# Does preferential sputtering change the composition of the sputtered flux?

**Question.** I am modelling Ar⁺ milling of Ta₂O₅, with oxygen given a larger sputtering yield than tantalum. That seems to say that the flux leaving the surface is richer in oxygen than the solid. Yet if the solid is eroded layer by layer, oxygen and tantalum should leave in the ratio 5:2. Which statement is right? What is the O/Ta ratio at the surface, and how does the surface get there?

---

## Answer

Both statements are right, at different times. The flux starts out rich in the component that sputters more easily. This depletes the surface of that component until the flux has the bulk composition. For a solid made of A and B, the steady surface then obeys

$$\frac{c_A^s}{c_B^s}=\frac{c_A^b}{c_B^b}\,\frac{Y_B}{Y_A},$$

where $c_i^s$ and $c_i^b$ are the atomic fractions at the surface and in the bulk, and $Y_i$ is the component yield defined below. The derivation is a balance of atoms.

### Premises and conventions

1. **Geometry.** The surface is flat and laterally uniform. It receives a constant flux $J>0$ of ions per unit area and time. The depth $z$ is measured from the instantaneous surface, positive into the solid, and the surface recedes into the solid at speed $v(t)$.
2. **Bulk.** The undisturbed solid has $n$ atoms per unit volume, A and B together, with uniform fractions $c_A^b>0$ and $c_B^b>0$, where $c_A^b+c_B^b=1$.
3. **Altered layer.** The ions disturb the solid only in $0<z<\ell$, with $\ell$ fixed. Within this layer atoms may be relocated in any way. At $z=\ell$ and below there is no diffusion or other relocation, and the composition is that of the bulk.
4. **Exchange at the surface.** Atoms of A and B cross the surface only by being sputtered. There is no redeposition and no uptake from the gas. An atom that leaves as part of a molecule is counted as one atom of its component. Argon is not counted in the fractions.
5. **Component yields.** Let $x_i(t)$ be the fraction of component $i$ among the A and B atoms at the surface, so that $x_A+x_B=1$. The mean number of $i$ atoms removed per ion is $Y_i x_i$, with constant $Y_i>0$.

By premise 5, $Y_i$ is a yield *per unit surface fraction*. The number of $i$ atoms that actually leave per ion is the partial yield $Y_i x_i$, which changes when the surface composition changes. This distinction resolves the apparent contradiction.

### Step 1: balance for the altered layer

Let $N_i(t)$ be the number of $i$ atoms per unit area in $0<z<\ell$. This region moves with the surface, so its lower boundary advances into the bulk at speed $v$. In a time $dt$ it takes in a slice of thickness $v\,dt$, which contains $n c_i^b v\,dt$ atoms of component $i$ per unit area. By premise 3 no other atoms cross that boundary. By premises 4 and 5, $J Y_i x_i\,dt$ atoms leave through the surface. Hence

$$\frac{dN_i}{dt}=n v\,c_i^b-J Y_i x_i,\qquad i=A,B. \tag{1}$$

Relocation inside the layer moves atoms from one depth to another without changing $N_i$, so it does not appear in (1).

### Step 2: the steady state

In a steady state of erosion, $v>0$ and the quantities $N_A$, $N_B$, $x_A$ and $x_B$ are constant in time. Write $c_i^s$ for the steady value of $x_i$. The left side of (1) vanishes, which gives

$$J Y_A c_A^s=n v\,c_A^b,\qquad J Y_B c_B^s=n v\,c_B^b. \tag{2}$$

All factors on the right are positive, so both equations can be divided. Their quotient is

$$\frac{Y_A c_A^s}{Y_B c_B^s}=\frac{c_A^b}{c_B^b}. \tag{3}$$

The left side is the ratio of A to B in the sputtered flux. Equation (3) therefore says that **the steady flux has the bulk composition**. Multiplying it by $Y_B/Y_A$ gives

$$\boxed{\frac{c_A^s}{c_B^s}=\frac{c_A^b}{c_B^b}\,\frac{Y_B}{Y_A}} \tag{4}$$

If $Y_A>Y_B$, the surface is poorer in A than the bulk. If $Y_A=Y_B$, surface and bulk agree.

Steps 1 and 2 did not use the constancy of the yields. If $Y_A$ and $Y_B$ depend on the surface composition, (4) still holds in a steady state, with both yields taken at the steady composition. It is then an implicit equation for that composition. Below, the yields are constant again.

### Step 3: surface fractions and total yield

Equation (2) shows that $c_i^s$ is proportional to $c_i^b/Y_i$. Normalising the two fractions to a sum of 1 and multiplying numerator and denominator by $Y_AY_B$ gives

$$c_A^s=\frac{c_A^b Y_B}{D},\qquad c_B^s=\frac{c_B^b Y_A}{D},\qquad D=c_B^b Y_A+c_A^b Y_B. \tag{5}$$

In $D$ each yield is weighted with the bulk fraction of the *other* component. The total number of atoms removed per ion in the steady state is

$$Y_\infty=Y_A c_A^s+Y_B c_B^s=\frac{Y_AY_B\,(c_A^b+c_B^b)}{D}=\frac{Y_AY_B}{D}. \tag{6}$$

Adding the two equations in (2) gives $nv=JY_\infty$, so the recession speed is

$$v=\frac{J Y_\infty}{n}. \tag{7}$$

A fresh surface with the bulk composition has the total yield $Y_0=c_A^bY_A+c_B^bY_B$. To compare it with $Y_\infty$, expand the product

$$Y_0D=\left[(c_A^b)^2+(c_B^b)^2\right]Y_AY_B+c_A^bc_B^b\left(Y_A^2+Y_B^2\right).$$

Now subtract $Y_AY_B=(c_A^b+c_B^b)^2\,Y_AY_B$ and divide by $D$:

$$Y_0-Y_\infty=\frac{c_A^b c_B^b\,(Y_A-Y_B)^2}{D}\ \ge 0. \tag{8}$$

For unequal component yields the steady total yield is thus lower than the initial one, whichever component sputters more easily.

### Step 4: how the surface gets there

The steady relation needed no statement about the structure of the altered layer. The time dependence does, so I add one premise:

6. **Mixed layer.** The altered layer is well mixed and holds a constant total number $N$ of A and B atoms per unit area. Hence $N_i=N x_i$.

Adding (1) for A and B now gives zero on the left, because $N$ is constant. The recession speed at any time follows:

$$n v=J\,(Y_Ax_A+Y_Bx_B).$$

Put this into (1) for component A and use $1-c_A^b=c_B^b$:

$$N\frac{dx_A}{dt}=J\left[c_A^b(Y_Ax_A+Y_Bx_B)-Y_Ax_A\right]
=J\left[c_A^bY_Bx_B-c_B^bY_Ax_A\right].$$

With $x_B=1-x_A$ the terms in $x_A$ combine into $D$:

$$N\frac{dx_A}{dt}=J\left[c_A^bY_B-D\,x_A\right]=JD\left[c_A^s-x_A\right]. \tag{9}$$

This is a linear equation. For a surface that starts with the bulk composition, $x_A(0)=c_A^b$, its solution is

$$x_A(t)=c_A^s+(c_A^b-c_A^s)\,e^{-t/\tau},\qquad \tau=\frac{N}{JD}. \tag{10}$$

Since $J$, $D$ and $N$ are positive, the difference from the steady composition decays exponentially. The steady state of this model is therefore stable, and the surface approaches it monotonically.

### Step 5: where the oxygen-rich flux went

The ratio of A to B in the sputtered flux at time $t$ is

$$r(t)=\frac{Y_A x_A(t)}{Y_B x_B(t)}. \tag{11}$$

At $t=0$ it equals $(c_A^b/c_B^b)(Y_A/Y_B)$. This is your first statement: the component with the larger yield is over-represented in the flux. For $t\to\infty$ it tends to $c_A^b/c_B^b$, which is your second statement. The factor $Y_A/Y_B$ that first appears in the flux ends up, inverted, in the surface composition.

The amount of A lost in excess of the bulk proportion can be found as well. Let $E_A$ be the number of A atoms emitted per unit area, minus the fraction $c_A^b$ of all atoms emitted. By the equation before (9), the integrand is $-N\,dx_A/dt$, so

$$E_A=\int_0^\infty J\left[Y_Ax_A-c_A^b(Y_Ax_A+Y_Bx_B)\right]dt=N\,(c_A^b-c_A^s). \tag{12}$$

With (5) and $D-Y_B=c_B^b(Y_A-Y_B)$ this becomes

$$E_A=\frac{N\,c_A^bc_B^b\,(Y_A-Y_B)}{D}. \tag{13}$$

The excess is finite. It equals the deficit of A stored in the altered layer. The number of atoms removed in total grows without limit as erosion continues, so the composition of everything removed since the start also tends to that of the bulk.

### Numerical illustration: Ar⁺ milling of Ta₂O₅

Take A = O and B = Ta. The formula Ta₂O₅ gives $c_O^b=5/7$ and $c_{Ta}^b=2/7$, a bulk ratio O/Ta of 5/2. Singly charged argon ions carry a current density of 0.5 mA/cm². Division by the elementary charge gives $J$ = 3.12 × 10¹⁵ cm⁻² s⁻¹.

The remaining parameters are assumed, so the results belong to this model and are not measured properties of Ta₂O₅:

- component yields $Y_O$ = 1.5 and $Y_{Ta}$ = 0.9 atoms per ion and unit surface fraction
- bulk atom density $n$ = 8 × 10²² cm⁻³
- atoms in the altered layer $N$ = 1.6 × 10¹⁶ cm⁻²

**Surface composition.** Equation (4) gives

$$\frac{c_O^s}{c_{Ta}^s}=\frac{5}{2}\,\frac{Y_{Ta}}{Y_O},$$

which is 1.50. The oxygen fraction at the surface falls from 0.714 in the bulk to 0.600.

**Yield and speed.** The weighted sum in (5) is $D$ = 1.07. The total yield falls from $Y_0$ = 1.33 to $Y_\infty$ = 1.26 atoms per ion. By (7) the steady recession speed is 0.492 nm/s.

**Approach.** Equation (10) gives $\tau$ = 4.79 s. The surface and flux ratios follow from (10) and (11):

| Time (s) | O/Ta at the surface | O/Ta in the flux |
|---|---|---|
| 0 | 2.50 | 4.17 |
| 5 | 1.78 | 2.97 |
| 20 | 1.51 | 2.52 |
| steady | 1.50 | 2.50 |

**Balance.** In the steady state the receding surface takes in $n v c_O^b$ = 2.81 × 10¹⁵ oxygen atoms per cm² and second. Sputtering removes $J Y_O c_O^s$ = 2.81 × 10¹⁵ per cm² and second, the same number. The excess oxygen emitted on the way to this state is, by (12), 1.83 × 10¹⁵ atoms per cm².

The model surface thus ends with an O/Ta ratio of 1.50, while the flux that leaves it has the bulk ratio of 5/2.

Step 5 is illustrated by the O/Ta ratios in the sputtered flux and at the surface, plotted against time for a current density of 0.5 mA/cm², $Y_O$ = 1.5, $Y_{Ta}$ = 0.9 and $N$ = 1.6 × 10¹⁶ cm⁻². The flux starts out richer in oxygen than the bulk and falls towards the bulk ratio, while the surface starts at the bulk ratio and falls towards 1.50.

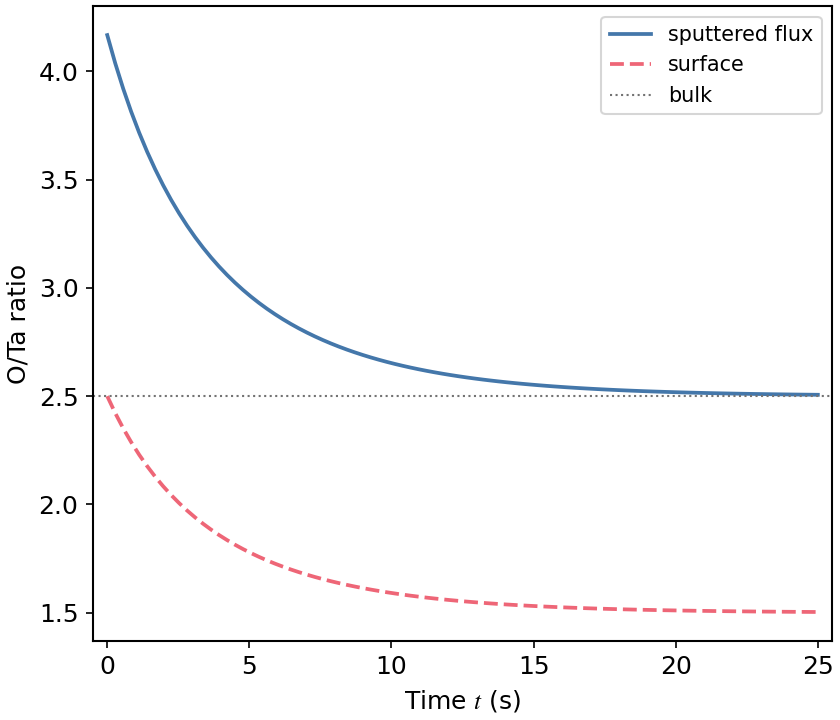

